# How does the ramp rate of a breakdown test distinguish the E model from the 1/E model?

I have two candidate laws for the time to breakdown of a gate oxide at constant field, $t_E=\tau_0e^{-\gamma E}$ and $t_{1/E}=\tau_1e^{G/E}$. My test does not hold the field constant. It raises the field at a steady rate $R$ until the oxide fails, and returns a breakdown field $E_{bd}$.

How do I get from a constant-field lifetime to $E_{bd}(R)$, and what feature of that curve tells the two laws apart? I would like to see every step, and some numbers for a 10 nm SiO₂ film ramped at 0.1 MV/cm per second.

## Answer

The feature to look at is the slope of the breakdown field against the logarithm of the ramp rate. In the E model it tends to the constant $1/\gamma$. In the 1/E model it is $E_{bd}^2/G$ to leading order in $E_{bd}/G$, so it grows as the ramp gets faster. Both results follow from one damage integral.

### Premises

1. The field in the oxide is uniform, with magnitude $E=V/d_{ox}$, where $V$ is the voltage across the oxide and $d_{ox}$ its thickness. The temperature is fixed.
2. The ramp starts from zero field at time $t=0$, so that $E(t)=Rt$ with constant $R>0$.
3. Defects are generated at a rate $k(E)$ per unit volume. This rate is set by the instantaneous field, and it is independent of the earlier field and of the defects already present. No defects anneal.
4. The oxide breaks down when the defect density $N$ reaches a critical value $N_c$, at which the defects form a percolating path between the electrodes. This threshold is independent of the field and of the ramp rate. Initially $N=0$; step 6 relaxes this condition.
5. Over the whole range of fields swept, the constant-field lifetime $t_c(E)$ follows one of the two laws

$$t_E(E)=\tau_0e^{-\gamma E},\qquad t_{1/E}(E)=\tau_1e^{G/E},$$

with positive constants $\tau_0$, $\gamma$, $\tau_1$ and $G$.

Logarithms are natural. The symbol $\ln R$ means the logarithm of $R$ divided by a fixed reference rate, which drops out of derivatives and differences.

### Step 1. From constant stress to a ramp

At constant field, premise 3 gives $N=k(E)\,t$. By premise 4 the lifetime is then $t_c(E)=N_c/k(E)$, so the lifetime law fixes the generation rate: $k=N_c/t_c$.

Define the damage as $D=N/N_c$. For a field that changes with time, $dD/dt=k/N_c=1/t_c(E(t))$, and therefore

$$D(t)=\int_0^t\frac{dt'}{t_c\big(E(t')\big)}.$$

This is linear damage accumulation: each interval uses up the fraction $dt'/t_c$ of the life, and breakdown occurs at $D=1$.

On the ramp $dt'=dE/R$. The breakdown condition becomes

$$\Phi(E_{bd})=R,\qquad \Phi(E)\equiv\int_0^E\frac{dE'}{t_c(E')}.\tag{1}$$

For both laws $1/t_c$ is positive and increasing at $E>0$. Hence $\Phi$ rises monotonically from zero without bound, and (1) has one solution for each $R$. That solution increases with $R$.

### Step 2. Slope and curvature for a general lifetime law

Define the slope and the curvature of the ramp-rate curve as

$$S=\frac{dE_{bd}}{d\ln R},\qquad C=\frac{d^2E_{bd}}{d(\ln R)^2}.$$

Differentiate (1) with respect to $\ln R$. By the fundamental theorem of calculus the left side gives $S/t_c(E_{bd})$, and the right side gives $R$. Thus

$$S=R\,t_c(E_{bd}).\tag{2}$$

Read backwards, (2) says that $S/R$ is the constant-field lifetime at the field $E_{bd}$. The ramp-rate curve therefore determines the lifetime law over the range of breakdown fields that it covers.

For the curvature, introduce the local field acceleration $\gamma_{loc}(E)=-d\ln t_c/dE$. Differentiating (2) once more with the product rule gives $C=R\,t_c+R\,(dt_c/dE)\,S$. Using (2) in both terms,

$$C=S\,\big[1-\gamma_{loc}(E_{bd})\,S\big].\tag{3}$$

The two laws have $\gamma_{loc}=\gamma$ and $\gamma_{loc}=G/E^2$ respectively.

### Step 3. The E model

With $t_c=t_E$ the integral in (1) is elementary:

$$\Phi(E)=\frac1{\tau_0}\int_0^Ee^{\gamma E'}dE'=\frac{e^{\gamma E}-1}{\gamma\tau_0}.$$

Setting this equal to $R$ and solving for the field gives

$$E_{bd}=\frac1\gamma\ln(1+z),\qquad z\equiv\gamma R\tau_0.\tag{4}$$

Now write $\ln(1+z)=\ln z+\ln(1+1/z)$. The last term lies between $0$ and $1/z$, so

$$\boxed{E_{bd}\simeq\frac1\gamma\ln(\gamma R\tau_0)\qquad(\gamma R\tau_0\gg1)}\tag{5}$$

and (5) falls short of (4) by less than $1/(\gamma z)$.

From (4), $e^{-\gamma E_{bd}}=1/(1+z)$. Inserting this in (2) and (3),

$$S=\frac1\gamma\,\frac{z}{1+z},\qquad C=\frac1\gamma\,\frac{z}{(1+z)^2}.\tag{6}$$

For $z\gg1$ the slope tends to $1/\gamma$ and the curvature to zero. The plot of $E_{bd}$ against $\ln R$ becomes a straight line, and each decade of ramp rate adds $(\ln10)/\gamma$ to the breakdown field.

### Step 4. The 1/E model

With $t_c=t_{1/E}$ we need

$$\Phi(E)=\frac1{\tau_1}\int_0^Ee^{-G/E'}dE'.$$

Put $x=G/E$ and substitute $u=G/E'-x$. Then $E'=G/(x+u)$ and $dE'=-G\,du/(x+u)^2$, while $u$ runs from $\infty$ to $0$. This gives

$$\Phi(E)=\frac{Ge^{-x}}{\tau_1}\int_0^\infty\frac{e^{-u}\,du}{(x+u)^2}=\frac{E^2}{G\tau_1}\,e^{-G/E}f(x),\tag{7}$$

where

$$f(x)=\int_0^\infty\frac{e^{-u}\,du}{(1+u/x)^2}=x\,e^x\,\mathcal E_2(x).$$

The second form follows from the substitution $w=1+u/x$, with the exponential integral $\mathcal E_2(x)=\int_1^\infty e^{-xw}w^{-2}dw$.

From here on let $x=G/E_{bd}$. Setting (7) equal to $R$ and taking logarithms gives the equation for the breakdown field:

$$x+2\ln x-\ln f(x)=\ln\frac{G}{R\tau_1}.\tag{8}$$

The slope can be found without solving (8). By (2), $S=R\tau_1e^{x}$. Replacing $R$ by $\Phi(E_{bd})$ from (7) cancels both $\tau_1$ and the exponential:

$$S=\frac{E_{bd}^2}{G}\,f(x).\tag{9}$$

It remains to bound $f$. For $y>0$, putting the terms over a common denominator shows that

$$\frac1{(1+y)^2}-(1-2y)=\frac{y^2(3+2y)}{(1+y)^2}>0,$$

$$(1-2y+3y^2)-\frac1{(1+y)^2}=\frac{y^3(4+3y)}{(1+y)^2}>0.$$

Set $y=u/x$, multiply by $e^{-u}$ and integrate, using $\int_0^\infty u^ne^{-u}du=n!$. The result is

$$1-\frac2x<f(x)<1-\frac2x+\frac6{x^2}.\tag{10}$$

The factor $(1+u/x)^{-2}$ is below one and increases with $x$, so $f<1$ and $f$ increases with $x$. Combining (9) and (10),

$$\boxed{\frac{dE_{bd}}{d\ln R}\simeq\frac{E_{bd}^2}{G}\qquad(E_{bd}\ll G)}\tag{11}$$

The slope (9) lies below this leading term by a fraction $1-f$, which is less than $2E_{bd}/G$.

For the curvature, (9) gives $\gamma_{loc}S=f$, and (3) becomes

$$C=S\,(1-f)\simeq\frac{2E_{bd}^3}{G^2},\tag{12}$$

where the last form is again the leading order in $E_{bd}/G$. Since $C>0$, the curve bends upward. Both $S$ and $1-f$ grow with $R$, so $C$ grows with $R$ too.

### Step 5. The signature

The chain rule turns (9) into

$$\frac{d(1/E_{bd})}{d\ln R}=-\frac{S}{E_{bd}^2}=-\frac{f(x)}{G}\simeq-\frac1G.$$

So each law has its own straight-line plot. For $z\gg1$ the E model makes $E_{bd}$ linear in $\ln R$, with slope $1/\gamma$. To leading order in $E_{bd}/G$ the 1/E model makes $1/E_{bd}$ linear in $\ln R$, with slope $-1/G$.

Each law has two adjustable constants, so a test between them calls for a third datum. Take three rates $R/q$, $R$ and $qR$ with $q>1$, and form the second difference

$$\Delta=E_{bd}(qR)-2E_{bd}(R)+E_{bd}(R/q).$$

In the E model, use (4) together with $(1+qz)(1+z/q)=(1+z)^2+z\,(q+1/q-2)$. Then

$$\Delta_E=\frac1\gamma\ln\!\left[1+\frac{z\,(q+1/q-2)}{(1+z)^2}\right]<\frac{q+1/q-2}{\gamma z},\tag{13}$$

where the inequality follows from $\ln(1+y)<y$ and $z/(1+z)^2<1/z$. At fixed $q$, the second difference vanishes as $z$ grows.

In the 1/E model, the mean value theorem for second differences gives $\Delta_{1/E}=(\ln q)^2\,C$, with $C$ taken at some rate between $R/q$ and $qR$. Because $C$ increases with $R$,

$$(\ln q)^2\,C(R/q)<\Delta_{1/E}<(\ln q)^2\,C(qR).\tag{14}$$

Equal factors in ramp rate thus give equal steps in breakdown field in the E model at large $z$, and growing steps in the 1/E model.

### Step 6. Initial damage and scatter between specimens

Let a specimen start with a defect density $N_0$ and have its own threshold $N_c'>N_0$. Keep $t_c$ as the lifetime of the reference specimen of premise 4. The damage to be supplied by the ramp is then $\lambda=(N_c'-N_0)/N_c$, and (1) becomes

$$\Phi(E_{bd})=\lambda R.$$

If $\lambda$ is independent of $R$, this shifts the curve along the $\ln R$ axis without changing its shape. The slope is $S=\lambda R\,t_c(E_{bd})=t_c(E_{bd})\,\Phi(E_{bd})$, which is the same function of $E_{bd}$ as before.

An initial damage $D_0$ at unchanged threshold corresponds to $\lambda=1-D_0$. It adds $\gamma^{-1}\ln(1-D_0)$ to (5), provided $\lambda z\gg1$. For $D_0\ll1$ this shift is $-D_0/\gamma$ to first order, and (5) is the limit $D_0\to0$.

Since $E_{bd}$ increases with $\lambda$, the median breakdown field of a population is the breakdown field at the median $\lambda$. The signature therefore carries over to medians, provided the specimens tested at each rate have the same distribution of $\lambda$.

### Numerical illustration

Represent the SiO₂ film by a model oxide with $d_{ox}$ = 10 nm and $\lambda=1$, ramped at $R$ = 0.1 MV/cm per second. The oxide voltage then rises at 0.100 V/s.

Assume a lifetime $t_*$ = 10 s at the field $E_*$ = 10 MV/cm, with a field acceleration $\gamma$ = 3 cm/MV there. These three values are assumed parameters, and the results below belong to the model. Requiring both laws to have this lifetime and this acceleration at $E_*$ fixes their constants:

- $\tau_0=t_*e^{\gamma E_*}$ = 1.07 × 10¹⁴ s,
- $G=\gamma E_*^2$ = 300 MV/cm,
- $\tau_1=t_*e^{-G/E_*}$ = 9.36 × 10⁻¹³ s.

**E model.** Here $z$ = 3.21 × 10¹³, so (5) applies. It gives $E_{bd}$ = 10.37 MV/cm, or 10.37 V across the film, reached after 103.7 s.

**1/E model.** The root of (8) is $x$ = 28.91, so $E_{bd}$ = 10.38 MV/cm. At this root $f$ = 0.9371, between the bounds 0.9308 and 0.9380 of (10). The slope (9) is therefore 6.3 percent below the leading term (11).

At this single ramp rate the two breakdown voltages differ by 11 mV. To expose the signature, add two ramps with $q$ = 100. The table follows from (4), (6), (8) and (9), with $R$ in MV/cm per second and all other entries in MV/cm.

| $R$ | $E_{bd}$, E model | $S$, E model | $E_{bd}$, 1/E model | $S$, 1/E model | $E_{bd}^2/G$, 1/E model |
|---|---|---|---|---|---|
| 0.001 | 8.83 | 0.333 | 9.02 | 0.256 | 0.271 |
| 0.1 | 10.37 | 0.333 | 10.38 | 0.336 | 0.359 |
| 10 | 11.90 | 0.333 | 12.19 | 0.459 | 0.495 |

The E-model slope is the same in all three rows to the figures shown, while the 1/E slope grows by a factor of 1.79. Expressed as a voltage, the second difference $d_{ox}\Delta$ is 1.0 × 10⁻¹² V in the E model, by (13). In the 1/E model it is 0.457 V, inside the interval from 0.301 V to 0.708 V set by (14).

The upward bend of the 1/E curve sets it apart from the straight line of the E model when $E_{bd}$ is plotted against $R$ on a logarithmic axis. Both laws are matched to $t_*$ = 10 s and $\gamma$ = 3 cm/MV at $E_*$ = 10 MV/cm, and the curves nearly touch around $R$ = 0.1 MV/cm per second. The 1/E curve pulls away above the line for both much slower and much faster ramps, so the test needs widely spaced rates.

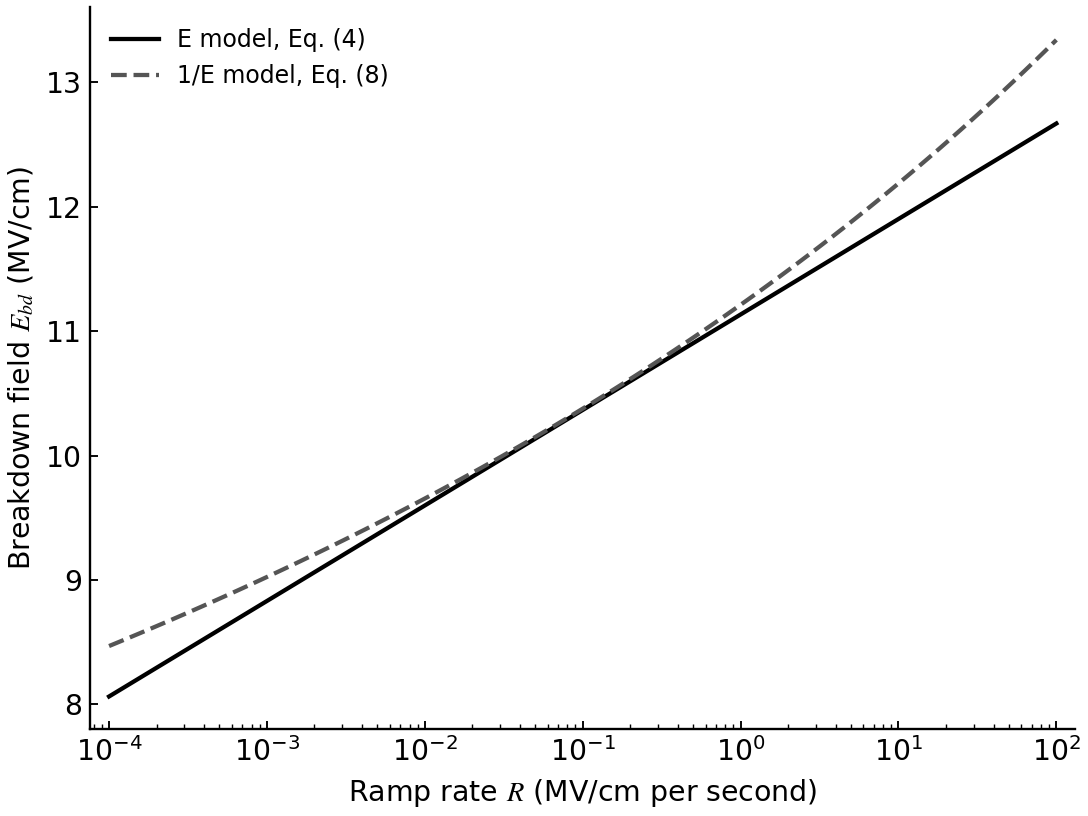

The choice between the laws carries through to the projected lifetime. With the matched constants,

$$\ln\frac{t_{1/E}}{t_E}=\frac GE-\frac G{E_*}+\gamma(E-E_*)=\frac{\gamma\,(E_*-E)^2}{E}.$$

At an operating field of 5 MV/cm the E model gives 3.27 × 10⁷ s and the 1/E model gives 1.07 × 10¹⁴ s. Two laws whose breakdown voltages differ by 11 mV on the central ramp thus project lifetimes that differ by a factor of 3.3 × 10⁶, and the three ramps separate them by a second difference of 0.46 V.